# Exponential screening of thermal crosstalk by a cold base

A point source of power $Q$ sits on top of a wide die of thickness $t$ and thermal conductivity $k$, whose base is held at a fixed temperature. At a distance $r \gg t$ the temperature rise of the surface tends to

$$
\theta_\infty(r)=\frac{Q}{\pi k\sqrt{rt}}\,e^{-r/\lambda},\qquad \lambda=\frac{2t}{\pi}. \tag{1}
$$

The decay length $\lambda$ is set by the thickness and is independent of $k$ and $Q$. A model with one basis function across the thickness gives both this length and the prefactor.

## Premises and conventions

The depth $z$ runs from the top surface, $z=0$, to the base, $z=t$. The lateral position is $\mathbf r$, and $\theta(r,z)$ is the temperature above that of the base. We assume:

- The state is steady, and heat flows by Fourier's law with a constant, isotropic $k$.
- The die is laterally unbounded, and $\theta\to0$ as $r\to\infty$.
- All of $Q$ enters at one point of the top surface, and the rest of that surface is adiabatic.
- Strong cooling is represented by an isothermal base.

Inside the die $\nabla^2\theta=0$, with

$$
-k\,\partial_z\theta\big|_{z=0}=Q\,\delta^2(\mathbf r),\qquad \theta(r,t)=0. \tag{2}
$$

Crosstalk means the surface rise $\theta_s(r)=\theta(r,0)$ that one source causes at a distance $r>0$. The unscreened reference is a half-space, where $Q$ spreads over hemispheres and the rise is $\theta_h=Q/(2\pi kr)$.

## The one-mode model

Choose a continuous, piecewise smooth depth profile $f(z)$ with $f(0)=1$ and $f(t)=0$. Multiply Laplace's equation by $kf$, integrate over $z$, and integrate the $\partial_z^2$ term by parts. The conditions (2) give

$$
-k\int_0^t f\,\nabla_\parallel^2\theta\,dz+k\int_0^t f'\,\partial_z\theta\,dz=Q\,\delta^2(\mathbf r), \tag{3}
$$

where $\nabla_\parallel^2$ is the lateral Laplacian. The model restricts the field to the product $\theta=u(r)f(z)$, so that $u$ is its surface rise. Equation (3) becomes

$$
-kA\,\nabla_\parallel^2u+kB\,u=Q\,\delta^2(\mathbf r),\qquad A=\int_0^t f^2dz,\quad B=\int_0^t f'^2dz. \tag{4}
$$

The first term spreads heat sideways. The second removes it in proportion to the local rise, and this loss to the base produces the screening.

For $r>0$, (4) is the modified Bessel equation of order zero, whose decaying solution is $K_0$. Since $K_0(x)\sim-\ln x$ at small $x$, the source condition $-2\pi r\,kA\,u'\to Q$ fixes the amplitude:

$$
u(r)=\frac{Q}{2\pi kA}\,K_0\!\left(\frac{r}{\lambda_f}\right),\qquad \lambda_f=\sqrt{A/B}. \tag{5}
$$

Now take $f=\cos(\pi z/2t)$, which is flat at the top and vanishes at the base. Then $A=t/2$ and $B=\pi^2/(8t)$, so $\lambda_f=2t/\pi=\lambda$. The one-mode solution is

$$
u_0(r)=\frac{Q}{\pi kt}\,K_0\!\left(\frac{\pi r}{2t}\right). \tag{6}
$$

Its far field follows from the integral representation

$$
K_0(x)=e^{-x}\int_0^\infty\frac{2\,e^{-v^2}}{\sqrt{2x+v^2}}\,dv. \tag{7}
$$

Insert $1-y/2<(1+y)^{-1/2}<1$ with $y=v^2/(2x)$ and do the Gaussian integrals. This puts $K_0(x)$ between $1-1/(8x)$ and $1$ times $\sqrt{\pi/(2x)}\,e^{-x}$. At $x=\pi r/(2t)$ the square root equals $\sqrt{t/r}$, and therefore

$$
1-\frac{t}{4\pi r}<\frac{u_0}{\theta_\infty}<1. \tag{8}
$$

The one-mode model thus tends to (1), prefactor included.

## Comparison with the full die

The functions $\cos q_nz$, with $q_n=(2n+1)\pi/(2t)$ and $n=0,1,2,\dots$, form a complete orthogonal set on $0<z<t$. Their derivatives are orthogonal too. Expand $\theta=\sum_n u_n(r)\cos q_nz$ and use each cosine in turn as $f$ in (3). The modes decouple, and each obeys (4) with $A=t/2$ and $B=q_n^2t/2$. By (5),

$$
\theta(r,z)=\frac{Q}{\pi kt}\sum_{n=0}^\infty K_0(q_nr)\cos q_nz. \tag{9}
$$

The one-mode solution (6) is the first term of this series, unchanged by the others. The higher modes decay over $\lambda/3$, $\lambda/5$, and so on.

To bound them, note from (7) that $e^xK_0(x)$ decreases with $x$, so

$$
K_0(x')<e^{-(x'-x)}K_0(x)\qquad\text{for } x'>x. \tag{10}
$$

At the surface, mode $n\ge1$ is therefore positive and smaller than $e^{-n\pi r/t}u_0$. Summing the geometric series gives

$$
1<\frac{\theta_s}{u_0}<\frac{1}{1-e^{-\pi r/t}}. \tag{11}
$$

The bounds in (8) and (11) all tend to 1 as $r/t\to\infty$. Hence $\theta_s/\theta_\infty\to1$, which proves (1) for the full die.

**The choice of profile matters.** Any allowed profile can be expanded as $f=\sum_n c_n\cos q_nz$, which gives

$$
\lambda_f^2=\frac{\sum_n c_n^2}{\sum_n q_n^2c_n^2}\le\frac{1}{q_0^2}=\lambda^2 .
$$

Equality requires $c_n=0$ for every $n\ge1$, so any other single profile underestimates the range of the crosstalk. The straight line $f=1-z/t$, for example, has $A=t/3$, $B=1/t$ and $\lambda_f=t/\sqrt3$.

**The heat balance needs the higher modes.** Integrate the flux $-k\,\partial_z\theta$ of (9) over the base, using $\int_0^\infty xK_0(x)\,dx=1$. Mode $n$ delivers the power

$$
P_n=\frac{4Q}{\pi}\,\frac{(-1)^n}{2n+1}.
$$

The lowest mode alone delivers $4Q/\pi$, which exceeds $Q$. The higher modes remove the excess, because Leibniz's series gives $\sum_nP_n=Q$.

## Numbers for a model power die

Take a model die for SiC transistor cells, with thickness $t$ = 350 µm. Each cell is a point source of $Q$ = 5 W. The conductivity is an assumed, isotropic $k$ = 400 W/(m K), so the temperatures below belong to the model and are not data for SiC.

The decay length is $\lambda$ = 223 µm, against 202 µm for the straight-line profile. The temperature scale in (6) is $Q/(\pi kt)$ = 11.4 K. The column for the full die sums the first 20 modes of (9).

| $r/t$ | $r$ (µm) | One mode, $u_0$ (K) | Full die, $\theta_s$ (K) | Far field, $\theta_\infty$ (K) | Half-space, $\theta_h$ (K) |
|---|---|---|---|---|---|
| 1/2 | 175 | 6.572 | 7.581 | 7.330 | 11.37 |
| 1 | 350 | 2.218 | 2.278 | 2.363 | 5.684 |
| 2 | 700 | 0.3355 | 0.3358 | 0.3474 | 2.842 |
| 4 | 1400 | 0.01042 | 0.01042 | 0.01061 | 1.421 |

At $r=2t$ the full result exceeds the one-mode value by 0.11 %, within the 0.19 % allowed by (11). The far-field formula lies 3.4 % above the full result there. At $r=4t$ the cold base has reduced the crosstalk by a factor of 136 relative to the half-space.

The distance $r/t$ is varied continuously in the figure, which shows the four temperature rises of the table on logarithmic axes for $t$ = 350 µm, $Q$ = 5 W and $k$ = 400 W/(m K). Close to the source the full die behaves almost like the half-space, and the lowest mode alone gives too small a rise. Beyond $r\approx\lambda$ the full result joins $u_0$, both approach $\theta_\infty$, and the crosstalk drops exponentially below the $1/r$ line of the half-space.

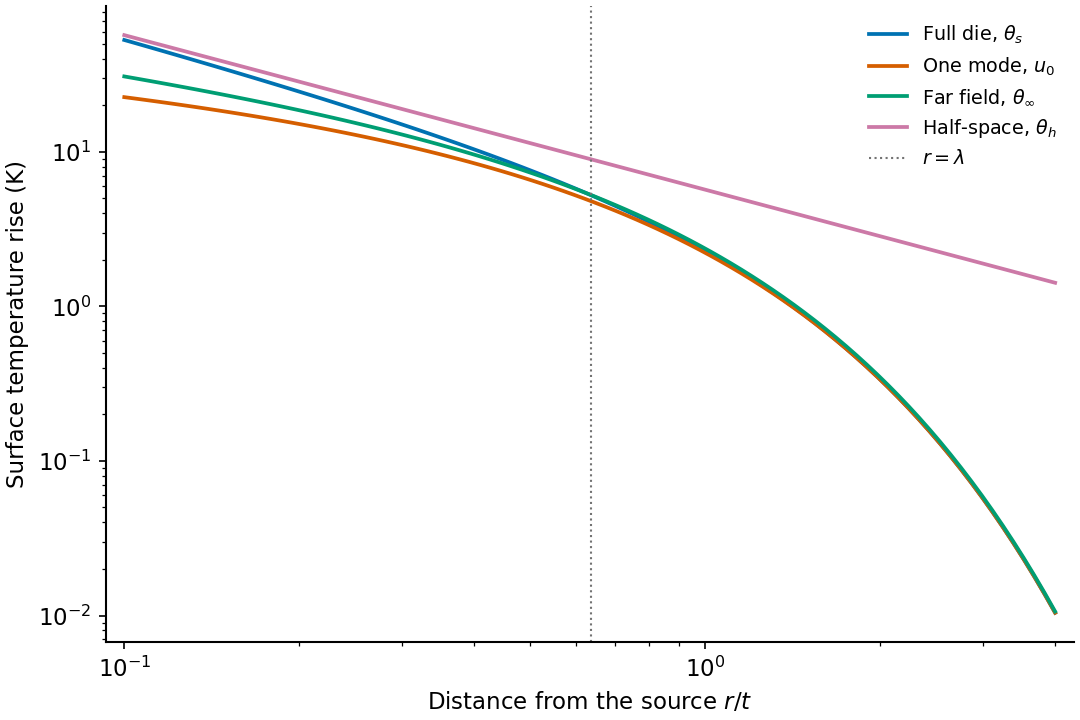

## Consequences for cell spacing

**One neighbour.** Let $\theta_*$ be the largest rise that one cell may cause at another. Setting $\theta_\infty(r_*)=\theta_*$ and squaring gives $we^w=Q^2/(\pi k^2t^2\theta_*^2)$ with $w=\pi r_*/t$. In terms of the principal branch $W$ of the Lambert function,

$$
r_*=\frac{t}{\pi}\,W\!\left(\frac{Q^2}{\pi k^2t^2\theta_*^2}\right). \tag{12}
$$

For $\theta_*$ = 0.05 K this is 1.083 mm. Solving $\theta_s=\theta_*$ numerically with the mode sum gives 1.078 mm, while the half-space would need 39.8 mm.

Because $\theta_\infty$ falls faster than $e^{-r/\lambda}$, doubling $Q$ adds less than $\lambda\ln2$ = 154 µm to $r_*$. Here (12) gives an increase of 141 µm. In the half-space the required distance doubles.

**A row of cells.** In an infinite row of equal cells at pitch $p$, superposition gives the rise at one cell due to all the others as $\theta_{\rm row}=2\sum_{j\ge1}\theta_s(jp)$. Applying (10) to each mode gives $\theta_s(jp)\le e^{-(j-1)p/\lambda}\,\theta_s(p)$, so

$$
2\theta_s(p)<\theta_{\rm row}<\frac{2\theta_s(p)}{1-e^{-p/\lambda}}. \tag{13}
$$

For $p$ = 700 µm the bounds are 0.672 K and 0.702 K. Direct summation gives 0.693 K, of which the two nearest neighbours supply 96.9 %. On a half-space the same sum is proportional to $\sum_j 1/j$ and grows without limit as cells are added. On the cold base it stays below the upper bound of (13), however long the row.